\section*{Shift of the pseudodielectric function by a thin overlayer}

The pseudodielectric function of a sample is the dielectric function that a bare, homogeneous substrate would need in order to give the same ellipsometric reading. The problems below find its shift under a thin overlayer to first order in the thickness, and apply the result to a model of an oxidised GaAs wafer before the oxide is desorbed.

The following premises hold throughout. Gas with dielectric function $\varepsilon_g=1$ fills $z<0$, an overlayer with $\varepsilon_o$ fills $0<z<d$, and a substrate with $\varepsilon_s$ fills $z>d$. The media are linear, local, isotropic, homogeneous and nonmagnetic, the interfaces are flat and abrupt, and no light returns from the back of the substrate. A plane wave of vacuum wavelength $\lambda$ arrives from the gas in the $xz$ plane at an angle $\varphi$ to the normal, with $0<\varphi<\pi/2$. The time factor is $e^{-i\omega t}$, so that an absorbing medium has $\operatorname{Im}\varepsilon>0$; media with gain are excluded. We abbreviate
\begin{equation}
S=\sin\varphi,\qquad C=\cos\varphi,\qquad k_0=\frac{2\pi}{\lambda},\qquad \kappa=k_0d,\qquad q_j=\sqrt{\varepsilon_j-S^2},
\label{eq:defs}
\end{equation}
where $j=g,o,s$ and the root has nonnegative real and imaginary parts. In particular $q_g=C$. To keep the intermediate quotients finite, we require that neither $\varepsilon_o$ nor $\varepsilon_s$ equals $0$ or $S^2$, and that $\varepsilon_s$ equals neither $1$ nor $\tan^2\varphi$. The polarisation with the electric field perpendicular to the plane of incidence is labelled TE, and that with the electric field in this plane TM. The subscript $s$ denotes the substrate.

\subsection*{Problem 1. One reflection formula for both polarisations}

Find two field quantities that are continuous at the interfaces and that treat TE and TM waves alike. Express the reflection coefficient through their ratio at $z=0$, and evaluate it for a bare substrate.

\paragraph{Solution.}
All fields share the factor $e^{i(k_0Sx-\omega t)}$, which we omit. Let $U=E_y$ for TE and $U=H_y$ for TM. In medium $j$ the wave equation reads $U''+k_0^2q_j^2U=0$, where a prime denotes $d/dz$. The Maxwell equations $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon_j\mathbf E$, with $\varepsilon_0$ the vacuum permittivity, give the other tangential component: $H_x=-U'/(i\omega\mu_0)$ for TE and $E_x=U'/(i\omega\varepsilon_0\varepsilon_j)$ for TM. Tangential fields are continuous, and therefore so are $U$ and
\begin{equation}
V=\frac{U'}{ik_0w_j},\qquad w_j=\begin{cases}1&\text{for TE},\\ \varepsilon_j&\text{for TM}.\end{cases}
\label{eq:V}
\end{equation}
A wave $U\propto e^{\pm ik_0q_jz}$ has $V=\pm Y_jU$, where
\begin{equation}
Y_j=\frac{q_j}{w_j}
\label{eq:Yj}
\end{equation}
will be called the field ratio of the medium. In the gas $Y_g=C$ for both polarisations.

In the gas the field is $U=e^{ik_0Cz}+re^{-ik_0Cz}$, so that $U(0)=1+r$ and $V(0)=C(1-r)$. Writing $Y=V(0)/U(0)$ for the field ratio at the surface and solving for $r$, we obtain
\begin{equation}
r=\frac{C-Y}{C+Y}.
\label{eq:r}
\end{equation}
The substrate carries the single wave $e^{ik_0q_sz}$. For $d=0$, therefore, $Y=Y_s$, and Eq.~\eqref{eq:r} gives the Fresnel coefficients
\begin{equation}
r_{\mathrm{TE}}=\frac{C-q_s}{C+q_s},\qquad
r_{\mathrm{TM}}=\frac{\varepsilon_sC-q_s}{\varepsilon_sC+q_s}.
\label{eq:fresnel}
\end{equation}
Our sign convention is thus that $r_{\mathrm{TM}}$ is a ratio of magnetic field amplitudes, which makes $r_{\mathrm{TM}}\to-r_{\mathrm{TE}}$ as $\varphi\to0$.

\subsection*{Problem 2. The pseudodielectric function}

The ellipsometric reading is the complex ratio $\rho=r_{\mathrm{TM}}/r_{\mathrm{TE}}$. Find its value $\rho_0$ for a bare substrate, invert the relation for $\varepsilon_s$, and calculate the logarithmic derivative of $\rho_0$ with respect to $\varepsilon_s$.

\paragraph{Solution.}
With $q_s^2=\varepsilon_s-S^2$ and $S^2+C^2=1$, the two products that occur in the ratio of the coefficients \eqref{eq:fresnel} factorise:
\begin{align}
(\varepsilon_sC-q_s)(C+q_s)&=(\varepsilon_s-1)(Cq_s-S^2),\\
(\varepsilon_sC+q_s)(C-q_s)&=-(\varepsilon_s-1)(Cq_s+S^2).
\end{align}
Their quotient is
\begin{equation}
\rho_0=\frac{S^2-Cq_s}{S^2+Cq_s}.
\label{eq:rho0}
\end{equation}
Hence $(1-\rho_0)/(1+\rho_0)=Cq_s/S^2$, and squaring gives $\varepsilon_s$. Applied to the reading $\rho$ of any sample, the same inversion defines the pseudodielectric function
\begin{equation}
\langle\varepsilon\rangle=S^2+\frac{S^4}{C^2}\left(\frac{1-\rho}{1+\rho}\right)^2 .
\label{eq:pseudo}
\end{equation}
For a bare substrate $\langle\varepsilon\rangle=\varepsilon_s$ at every angle of incidence.

To differentiate Eq.~\eqref{eq:rho0} we use $dq_s/d\varepsilon_s=1/(2q_s)$ and $C^2q_s^2-S^4=\varepsilon_sC^2-S^2$:
\begin{equation}
\frac{1}{\rho_0}\frac{d\rho_0}{d\varepsilon_s}
=-\frac{C}{2q_s}\left(\frac{1}{S^2-Cq_s}+\frac{1}{S^2+Cq_s}\right)
=\frac{CS^2}{q_s(\varepsilon_sC^2-S^2)}.
\label{eq:sens}
\end{equation}
At fixed angle of incidence, a small relative change of $\rho$ from $\rho_0$, divided by this derivative, gives the first-order change of $\langle\varepsilon\rangle$.

\subsection*{Problem 3. The field ratio above a layer}

Find the surface field ratio $Y$ for a layer of arbitrary thickness. Then expand it to first order in $\kappa$ for each polarisation, and state which quantities must be small in this step.

\paragraph{Solution.}
Within the layer, the solution of the wave equation with given values $U(d)$ and $V(d)$ is
\begin{equation}
U(z)=U(d)\cos[k_0q_o(z-d)]+\frac{iV(d)}{Y_o}\sin[k_0q_o(z-d)].
\end{equation}
We introduce the phase thickness $\beta=\kappa q_o$. At $z=0$ this solution and Eq.~\eqref{eq:V} give
\begin{align}
U(0)&=U(d)\cos\beta-\frac{i}{Y_o}V(d)\sin\beta,\\
V(0)&=-iY_oU(d)\sin\beta+V(d)\cos\beta .
\end{align}
Continuity at the substrate requires $V(d)=Y_sU(d)$, so that
\begin{equation}
Y=\frac{Y_s-iY_o\tan\beta}{1-i(Y_s/Y_o)\tan\beta}.
\label{eq:Yfull}
\end{equation}
Equations \eqref{eq:Yfull}, \eqref{eq:r} and \eqref{eq:pseudo} determine $\langle\varepsilon\rangle$ without any expansion in $d$. We call this the full solution.

Subtracting $Y_s$ from Eq.~\eqref{eq:Yfull} isolates the effect of the layer:
\begin{equation}
Y-Y_s=\frac{i(Y_s^2-Y_o^2)\tan\beta}{Y_o\,[1-i(Y_s/Y_o)\tan\beta]}.
\label{eq:Ydiff}
\end{equation}
To first order we replace $\tan\beta$ by $\beta$ and the square bracket by $1$. Since $\beta/Y_o=\kappa w_o$, these replacements require
\begin{equation}
\kappa|q_o|\ll1,\qquad \kappa|q_s|\ll1,\qquad \kappa\left|\frac{\varepsilon_oq_s}{\varepsilon_s}\right|\ll1,
\label{eq:small}
\end{equation}
where the second condition comes from the TE bracket and the third from the TM bracket. The layer must therefore be thin on the scale of the normal wave number in the substrate as well as on that of its own.

From here on, $\delta$ denotes the part of a change that is linear in $\kappa$. Equation \eqref{eq:Ydiff} gives $\delta Y=i\kappa w_o(Y_s^2-Y_o^2)$. For TE we have $Y_s^2-Y_o^2=q_s^2-q_o^2=\varepsilon_s-\varepsilon_o$, so that
\begin{equation}
\delta Y_{\mathrm{TE}}=i\kappa(\varepsilon_s-\varepsilon_o).
\label{eq:dYTE}
\end{equation}
For TM the same factor can be taken out:
\begin{equation}
\delta Y_{\mathrm{TM}}
=i\kappa\varepsilon_o\left(\frac{\varepsilon_s-S^2}{\varepsilon_s^2}-\frac{\varepsilon_o-S^2}{\varepsilon_o^2}\right)
=i\kappa(\varepsilon_s-\varepsilon_o)\,\frac{S^2(\varepsilon_s+\varepsilon_o)-\varepsilon_o\varepsilon_s}{\varepsilon_o\varepsilon_s^2}.
\label{eq:dYTM}
\end{equation}

\subsection*{Problem 4. The change of the ellipsometric reading}

Find the relative changes of $r_{\mathrm{TE}}$, $r_{\mathrm{TM}}$ and $\rho$ to first order in $\kappa$. With the ellipsometric angles defined by $\rho=\tan\Psi\,e^{-i\Delta}$, find also $\delta\Psi$ and $\delta\Delta$.

\paragraph{Solution.}
Logarithmic differentiation of Eq.~\eqref{eq:r} at $Y=Y_s$ gives
\begin{equation}
\frac{\delta r}{r}=-\frac{2C\,\delta Y}{C^2-Y_s^2}.
\end{equation}
For TE the denominator is $1-\varepsilon_s$. For TM it is
\begin{equation}
C^2-\frac{\varepsilon_s-S^2}{\varepsilon_s^2}=\frac{(\varepsilon_s-1)(\varepsilon_sC^2-S^2)}{\varepsilon_s^2}.
\end{equation}
Inserting Eqs.~\eqref{eq:dYTE} and \eqref{eq:dYTM}, we find
\begin{align}
\frac{\delta r_{\mathrm{TE}}}{r_{\mathrm{TE}}}&=2i\kappa C\,\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s-1},
\label{eq:drTE}\\
\frac{\delta r_{\mathrm{TM}}}{r_{\mathrm{TM}}}&=2i\kappa C\,\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s-1}\;
\frac{\varepsilon_o\varepsilon_s-S^2(\varepsilon_s+\varepsilon_o)}{\varepsilon_o(\varepsilon_sC^2-S^2)}.
\label{eq:drTM}
\end{align}
The relative change of $\rho$ is Eq.~\eqref{eq:drTM} minus Eq.~\eqref{eq:drTE}. When the difference is brought to a common denominator, the numerator that multiplies the shared prefactor is
\begin{equation}
\varepsilon_o\varepsilon_s-S^2(\varepsilon_s+\varepsilon_o)-\varepsilon_o(\varepsilon_sC^2-S^2)=S^2\varepsilon_s(\varepsilon_o-1).
\end{equation}
Therefore
\begin{equation}
\frac{\delta\rho}{\rho_0}=\frac{2i\kappa\,CS^2}{\varepsilon_sC^2-S^2}\,G,\qquad
G=\frac{\varepsilon_s(\varepsilon_s-\varepsilon_o)(\varepsilon_o-1)}{\varepsilon_o(\varepsilon_s-1)}.
\label{eq:drho}
\end{equation}
The factor $G$ depends on the two dielectric functions and is independent of the angle and the thickness. Finally, $\ln\rho=\ln\tan\Psi-i\Delta$, and the derivative of $\ln\tan\Psi$ is $2/\sin2\Psi$. Separating real and imaginary parts gives, in radians,
\begin{equation}
\delta\Psi=\frac{\sin2\Psi_0}{2}\operatorname{Re}\frac{\delta\rho}{\rho_0},\qquad
\delta\Delta=-\operatorname{Im}\frac{\delta\rho}{\rho_0},
\label{eq:angles}
\end{equation}
where the subscript $0$ marks the bare substrate.

\subsection*{Problem 5. The shift of the pseudodielectric function}

Combine the preceding results to obtain $\langle\varepsilon\rangle$ to first order in $d/\lambda$. How does the formula read for the time factor $e^{+i\omega t}$?

\paragraph{Solution.}
Equation \eqref{eq:pseudo} is a rational function of $\rho$ with its pole at $\rho=-1$. By Eq.~\eqref{eq:rho0}, $1+\rho_0=2S^2/(S^2+Cq_s)$ is nonzero, so that the function can be expanded about $\rho_0$. Because it inverts $\rho_0(\varepsilon_s)$, its derivative there is the reciprocal of $d\rho_0/d\varepsilon_s$. The first-order shift is thus Eq.~\eqref{eq:drho} divided by Eq.~\eqref{eq:sens}. The factor $CS^2/(\varepsilon_sC^2-S^2)$ cancels and leaves $\delta\langle\varepsilon\rangle=2i\kappa Gq_s$, that is,
\begin{equation}
\boxed{\;\langle\varepsilon\rangle=\varepsilon_s+\frac{4\pi i\,d}{\lambda}\,
\frac{\varepsilon_s(\varepsilon_s-\varepsilon_o)(\varepsilon_o-1)}{\varepsilon_o(\varepsilon_s-1)}\,
\sqrt{\varepsilon_s-\sin^2\varphi}\;}
\label{eq:main}
\end{equation}
with a remainder of order $(d/\lambda)^2$ at fixed $\varepsilon_s$, $\varepsilon_o$ and $\varphi$. The angle enters through the square root, so that a covered substrate with $G\neq0$, unlike a bare one, has an angle-dependent pseudodielectric function.

Changing to the time factor $e^{+i\omega t}$ replaces every complex amplitude and dielectric function by its conjugate. The formula then has $-4\pi i$ in place of $4\pi i$, absorbing media have negative imaginary parts, and the root is taken with a nonpositive imaginary part.

\subsection*{Problem 6. Limits and layer stacks}

(a) For which layers does the first-order shift vanish? (b) Find its direction in the complex plane when both media are transparent and $1<\varepsilon_o<\varepsilon_s$. (c) Find its leading form for large $|\varepsilon_s|$ at fixed real $\varepsilon_o>1$. (d) Extend Eq.~\eqref{eq:main} to a stack of thin layers.

\paragraph{Solution.}
(a) The factor $G$ vanishes for $\varepsilon_o=\varepsilon_s$ and for $\varepsilon_o=1$. In the first case the layer is more substrate, and Eqs.~\eqref{eq:drTE} and \eqref{eq:drTM} both give zero. In the second it is more gas. Both relative changes then equal $2i\kappa C$, the phase of the added path, which cancels in $\rho$.

(b) Here $G$ and $q_s$ are real and positive, so that the shift is a positive multiple of $i$. The real part of $\langle\varepsilon\rangle$ is unchanged to first order, while the imaginary part becomes positive. A sample interpreted as a bare substrate thus appears to absorb although neither medium does.

(c) As $|\varepsilon_s|\to\infty$, $G/\varepsilon_s$ tends to $1-1/\varepsilon_o$ and $q_s/\sqrt{\varepsilon_s}$ tends to $1$. With $\varepsilon_s=|\varepsilon_s|e^{i\theta}$ the leading term is
\begin{equation}
\delta\langle\varepsilon\rangle\simeq\frac{4\pi d}{\lambda}\left(1-\frac{1}{\varepsilon_o}\right)|\varepsilon_s|^{3/2}\,e^{i(\pi/2+3\theta/2)}.
\label{eq:large}
\end{equation}
Its real part is proportional to $-\sin(3\theta/2)$. In this limit a transparent layer lowers $\operatorname{Re}\langle\varepsilon\rangle$ on an absorbing substrate with $0<\theta<2\pi/3$.

(d) Let layer $m$ have thickness $d_m$ and dielectric function $\varepsilon_m$. We apply Eq.~\eqref{eq:Yfull} to each layer in turn, from the substrate upwards. The field ratio beneath a given layer differs from $Y_s$ by a first-order amount, which alters that layer's own increment in second order. The first-order increments of $Y$ therefore add, and the steps of Problems 4 and 5 are linear in them. Multiplying out $(\varepsilon_s-\varepsilon_m)(\varepsilon_m-1)/\varepsilon_m$, we obtain
\begin{equation}
\delta\langle\varepsilon\rangle=\frac{4\pi i}{\lambda}\,\frac{\varepsilon_sq_s}{\varepsilon_s-1}
\sum_m d_m\left(\varepsilon_s+1-\varepsilon_m-\frac{\varepsilon_s}{\varepsilon_m}\right).
\label{eq:stack}
\end{equation}
To first order the reading is independent of the order of the layers. Moreover, the sum does not contain $\varphi$. For a known substrate, first-order readings at several angles and one wavelength therefore determine one and the same complex number, the value of this sum.

\subsection*{Problem 7. Reading a thickness}

Suppose that $\varepsilon_s$ and $\varepsilon_o$ are known and that $D=\langle\varepsilon\rangle-\varepsilon_s$ has been measured. Find the real thickness that fits Eq.~\eqref{eq:main} best in the least-squares sense. How does it respond to an error in the reference value $\varepsilon_s$ that is subtracted, and to a wrong value of $\varepsilon_o$?

\paragraph{Solution.}
Equation \eqref{eq:main} states that $D=Kd$ to first order, with the complex slope
\begin{equation}
K=\frac{4\pi i}{\lambda}\,Gq_s .
\label{eq:K}
\end{equation}
To this order, $\langle\varepsilon\rangle$ moves along a straight line towards $\varepsilon_s$ as a layer of fixed composition thins. For $K\neq0$ the squared misfit is $|D-Kd|^2=|K|^2\,|D/K-d|^2$, and the real $d$ that minimises it is
\begin{equation}
\hat d=\operatorname{Re}\frac{D}{K}.
\label{eq:dhat}
\end{equation}
If the subtracted reference is too large by a complex amount $\eta$, then $D$ becomes $D-\eta$. At fixed $K$ the estimate changes by $-\operatorname{Re}(\eta/K)$, whose magnitude is at most $|\eta|/|K|$. If instead data that obey $D=Kd$ are analysed with a slope $K'$ calculated from a wrong layer constant $\varepsilon_o'$, the estimate is
\begin{equation}
\hat d=d\operatorname{Re}\frac{K}{K'}.
\label{eq:scale}
\end{equation}
The first error is an offset, which persists at $d=0$. The second is a scale factor, which leaves the reading of a bare surface at zero.

\subsection*{Problem 8. Native oxide on GaAs before desorption}

A GaAs wafer carrying $d=1$~nm of native oxide is observed at a photon energy of 3~eV and at $\varphi=70^\circ$. This energy exceeds the fundamental gap of 1.42~eV (compiled value at 300~K, Wing 2021), so we represent the wafer by an absorbing model substrate with the assumed value $\varepsilon_s=16+18\,i$. We represent the oxide by a transparent layer with the assumed value $\varepsilon_o=4$. Both constants are held fixed while the layer thins, and all results below belong to this model.

(a) Calculate $\langle\varepsilon\rangle$ and the changes of $\Psi$ and $\Delta$ to first order. (b) Compare the shift with the full solution at the initial thickness, at half of it and at a quarter of it, and find the thickness that Eq.~\eqref{eq:dhat} returns in each case. (c) Find the thickness errors caused by an assumed reference error of magnitude $|\eta|=0.1$ and by an analysis with the assumed wrong value $\varepsilon_o'=3$.

\paragraph{Solution.}
(a) The wavelength is $\lambda=413.3$~nm, so that $\kappa=0.0152$. Equations \eqref{eq:defs} and \eqref{eq:drho} give
\begin{equation}
q_o=1.765,\qquad q_s=4.394+2.048\,i,\qquad G=9.69+13.57\,i .
\end{equation}
The three parameters of Eq.~\eqref{eq:small} are, in the order given there, 0.027, 0.074 and 0.012. The largest is $\kappa|q_s|$, which is set by the substrate. The slope \eqref{eq:K} is
\begin{equation}
K=(-2.42+0.45\,i)\ \mathrm{nm}^{-1},
\end{equation}
and Eq.~\eqref{eq:main} yields
\begin{equation}
\langle\varepsilon\rangle=13.58+18.45\,i .
\end{equation}
The magnitude of the shift is 10.2\,\% of $|\varepsilon_s|$, although $d$ is 0.24\,\% of the wavelength. The shift is mainly a decrease of the real part, with the sign that the limiting form \eqref{eq:large} gives for $\theta=48.4^\circ$.

For the bare substrate, Eq.~\eqref{eq:rho0} gives $\Psi_0=20.61^\circ$ and $\Delta_0=147.87^\circ$. By Eq.~\eqref{eq:angles} the layer changes these angles by
\begin{equation}
\delta\Psi=0.22^\circ,\qquad \delta\Delta=-3.71^\circ .
\end{equation}

(b) Let $D_{\mathrm{full}}$ be the shift obtained from Eqs.~\eqref{eq:Yfull}, \eqref{eq:r} and \eqref{eq:pseudo}. The table compares it with $Kd$ and lists the relative deviation $f=|D_{\mathrm{full}}-Kd|/|Kd|$, together with the estimate $\hat d$ formed from $D_{\mathrm{full}}$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ (nm) & $Kd$ & $D_{\mathrm{full}}$ & $f$ (\%) & $\hat d$ (nm)\\
\hline
1.00 & $-2.417+0.449\,i$ & $-2.353+0.268\,i$ & 7.8 & 0.961\\
0.50 & $-1.209+0.225\,i$ & $-1.194+0.178\,i$ & 4.0 & 0.491\\
0.25 & $-0.604+0.112\,i$ & $-0.601+0.101\,i$ & 2.0 & 0.248\\
\hline
\end{tabular}
\end{center}
The relative deviation is roughly halved with each halving of the thickness, in agreement with a remainder of second order. At the initial thickness it is close to $\kappa|q_s|$, and the deviation is larger in the imaginary part of the shift than in the real part. The linear estimate falls short of the initial thickness by 3.9\,\%.

The thickness $d$ runs in the figure up to twice its initial value, and the real and imaginary parts of $D_{\mathrm{full}}$ and $Kd$ are plotted against it for $\varepsilon_s=16+18\,i$, $\varepsilon_o=4$, $\varphi=70^\circ$ and a photon energy of 3~eV. The real part of the full shift stays close to its first-order line, whereas the much smaller imaginary part bends away below its own. As the oxide thins, both parts join the straight lines and go to zero with them.

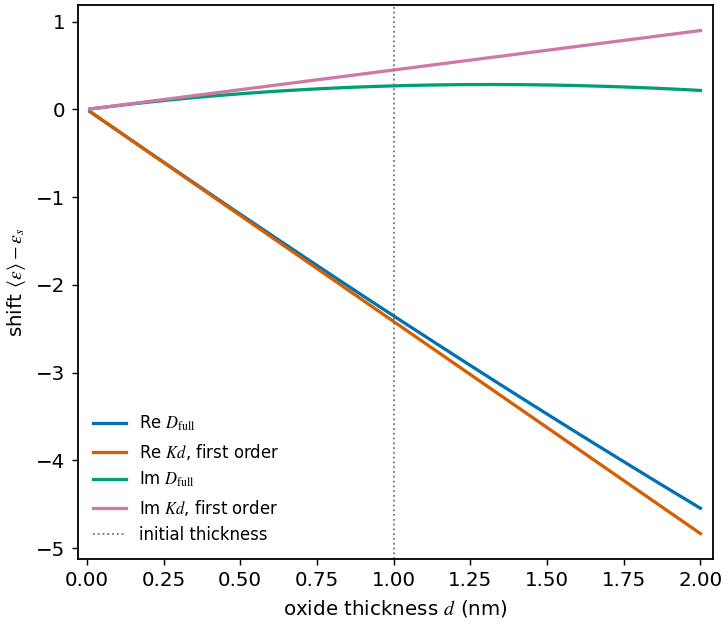

(c) With $|K|=2.46\ \mathrm{nm}^{-1}$, the reference error shifts $\hat d$ by at most 0.041~nm. By Eq.~\eqref{eq:scale}, the wrong oxide constant multiplies the thickness read from first-order data by 1.10. Of these two errors, it is the reference error that limits the recognition of the oxide-free surface, since the scale error vanishes with $d$.

Complete desorption of the model oxide thus raises $\operatorname{Re}\langle\varepsilon\rangle$ by 2.42 according to the first-order formula \eqref{eq:main}, and by 2.35 according to the full solution. It raises $\Delta$ by $3.71^\circ$ and $3.67^\circ$ respectively, and it ends with $\langle\varepsilon\rangle=\varepsilon_s$.